\section*{Accumulated jitter of a ring locked to a slow crystal}

\subsection*{Problem}

A low-power ring oscillator of nominal frequency 32 MHz is locked to a crystal of frequency $f_r=32.768$ kHz. The quotient of the two is not an integer, so I take the nearest integer as the divider ratio, $N=977$. The locked ring then has the mean frequency $Nf_r=32.014$ MHz.

The model has these data and premises:
\begin{itemize}
\item The periods of the free ring fluctuate independently about their mean $T_0=1/(Nf_r)$, with an assumed standard deviation $\sigma_1=20$ ps.
\item The loop is of first order, with an assumed bandwidth $f_L=500$ Hz and $\omega_L=2\pi f_L$.
\item Crystal, divider and phase detector add no noise. The free ring is centred on $Nf_r$, so the loop has no static error.
\end{itemize}

I want
\begin{enumerate}
\item[(a)] the rms error of an edge against the ideal time grid;
\item[(b)] the rms jitter between two edges separated by one ring period, one crystal period, 1 ms and 10 ms, with and without the loop;
\item[(c)] the separation at which the variance reaches the fraction $p=0.9$ of its final value;
\item[(d)] the change in (a) when the loop compares edges once per crystal period, and the lowest rms error that any loop gain can then give.
\end{enumerate}

\subsection*{Solution}

\paragraph{The free ring.} Let $x$ be the actual time of an edge minus its ideal time, so that $x>0$ means a late edge. After $n$ periods, at $t=nT_0$, independent period errors add in variance:
\begin{equation}
\operatorname{Var}[x(t)-x(0)]=n\sigma_1^2=c\,t,\qquad c=\frac{\sigma_1^2}{T_0}.
\end{equation}
With $T_0=31.2$ ns this gives
\begin{equation}
c=\frac{(20\ \mathrm{ps})^2}{31.2\ \mathrm{ns}}=12.8\ \mathrm{ns^2/ms}.
\end{equation}
I replace the sum over periods by a Wiener process $W(t)$ with $\operatorname{Var}[W(t)-W(0)]=t$. The free ring then obeys $dx=\sqrt c\,dW$, which has the variance $ct$ at the edges.

\paragraph{Closing the loop.} The loop answers a late edge by raising the ring frequency by the fraction $\omega_L x$. To first order in this fraction, each period shortens by the same fraction, and $x$ drifts at the rate $-\omega_L x$:
\begin{equation}
dx=-\omega_L x\,dt+\sqrt c\,dW .
\end{equation}
If the reference itself is displaced by $r(t)$, the drift becomes $-\omega_L(x-r)$. The transfer from $r$ to $x$ is $\omega_L/(i\omega+\omega_L)$, whose squared modulus is $1/2$ at $\omega=\omega_L$. This is the sense in which $\omega_L$ is the bandwidth. Here
\begin{equation}
\omega_L=2\pi f_L=3.14\ \mathrm{ms^{-1}}.
\end{equation}

\paragraph{From one edge to a later one.} I multiply the equation of motion by $e^{\omega_L t}$ and integrate over a separation $\tau$:
\begin{equation}
x(t+\tau)=e^{-\omega_L\tau}x(t)+\xi,\qquad
\xi=\sqrt c\int_t^{t+\tau}e^{-\omega_L(t+\tau-s)}\,dW(s).
\end{equation}
The term $\xi$ contains noise from after time $t$ alone, so it is independent of $x(t)$. Its variance is
\begin{equation}
\operatorname{Var}\xi=c\int_0^\tau e^{-2\omega_L u}\,du=\frac{c}{2\omega_L}\left(1-e^{-2\omega_L\tau}\right).
\end{equation}
In the steady state $x(t)$ and $x(t+\tau)$ have the same variance $V$. Hence $V=V e^{-2\omega_L\tau}+\operatorname{Var}\xi$, and
\begin{equation}
V=\frac{c}{2\omega_L}.
\end{equation}

For the jitter between the two edges I subtract $x(t)$. With $q=e^{-\omega_L\tau}$,
\begin{equation}
x(t+\tau)-x(t)=-(1-q)\,x(t)+\xi .
\end{equation}
The two terms are independent, so their variances add:
\begin{equation}
D(\tau)=V(1-q)^2+V(1-q^2)=2(1-q)V=\frac{c}{\omega_L}\left(1-e^{-\omega_L\tau}\right).
\end{equation}
For $\omega_L\tau\to0$ this tends to $c\tau$, the free result. For $\omega_L\tau\to\infty$ it tends to $c/\omega_L$, because the two edge errors become uncorrelated and each contributes $V=c/(2\omega_L)$.

\paragraph{(a) Absolute error.}
\begin{equation}
V=\frac{c}{2\omega_L}=2.04\ \mathrm{ns^2},
\qquad \sqrt V=1.43\ \mathrm{ns}.
\end{equation}

\paragraph{(b) Jitter between edges.} The final variance is $c/\omega_L=4.08\ \mathrm{ns^2}$, or 2.02 ns rms. The locked column below is $\sqrt{D(\tau)}$ and the free column is $\sqrt{c\tau}$.

\begin{center}
\begin{tabular}{lcc}
separation $\tau$ & locked, rms (ns) & free, rms (ns)\\ \hline
ring period, 31.2 ns & 0.0200 & 0.0200\\
crystal period, 30.5 $\mu$s & 0.610 & 0.625\\
1 ms & 1.97 & 3.58\\
10 ms & 2.02 & 11.3
\end{tabular}
\end{center}

At 10 ms the free ring has 5.6 times the rms jitter of the locked one. The free value continues to grow as $\sqrt\tau$, while the locked value stays below $\sqrt{c/\omega_L}$.

At what separation does the loop begin to hold the jitter down? The figure shows the rms jitter against $\tau$ with and without the loop, for $\sigma_1=20$ ps and $f_L=500$ Hz. The curves nearly coincide at short separations and part as $\tau$ approaches $1/\omega_L=0.318$ ms, where the free curve crosses the final locked value.

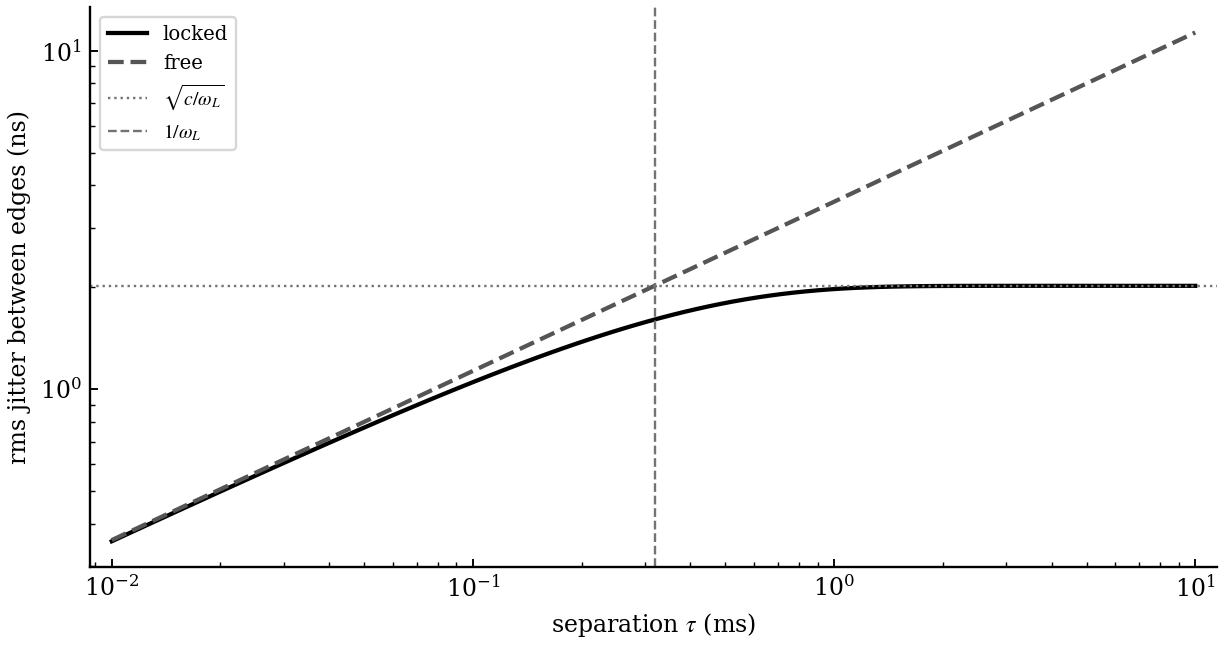

\paragraph{(c) Time to saturate.} I set $1-e^{-\omega_L\tau}=p$:
\begin{equation}
\tau=-\frac{\ln(1-p)}{\omega_L}=0.733\ \mathrm{ms},
\end{equation}
which is 24.0 crystal periods.

\paragraph{(d) One comparison per crystal period.} Let $T_r=1/f_r=NT_0$, and let $e_n$ be the error of the ring edge compared at the $n$th crystal edge. The loop now holds the fractional frequency shift $\omega_L e_n$ until the next comparison. The error moves by $-ke_n$ in that time, with $k=\omega_LT_r$, and the ring adds independent noise $w_n$ of variance $cT_r$:
\begin{equation}
e_{n+1}=(1-k)e_n+w_n .
\end{equation}
For $0<k<2$ the factor $1-k$ has modulus below 1 and a steady state exists. Equal variances on both sides require $V_s=V_s(1-k)^2+cT_r$, so
\begin{equation}
V_s=\frac{cT_r}{k(2-k)}=\frac{c}{2\omega_L}\,\frac{1}{1-k/2}.
\end{equation}
The data give
\begin{equation}
k=3.14\ \mathrm{ms^{-1}}\times 0.0305\ \mathrm{ms}=0.0959,\qquad
\sqrt{V_s}=1.46\ \mathrm{ns}.
\end{equation}
Sampling therefore raises the rms error at the compared edges by 2.5\,\% over the continuous result in (a).

The denominator $k(2-k)=1-(1-k)^2$ is largest at $k=1$, where it equals 1. The smallest variance is thus $cT_r=N\sigma_1^2$, and
\begin{equation}
\sqrt{V_{s,\min}}=\sigma_1\sqrt N=20\ \mathrm{ps}\times\sqrt{977}=0.625\ \mathrm{ns}.
\end{equation}
At $k=1$ each comparison cancels the whole measured error, and what remains is the noise that the ring gathers during one crystal period. In this model a larger gain cannot lower the error at the compared edges any further; that takes a smaller $\sigma_1$ or a smaller $N$.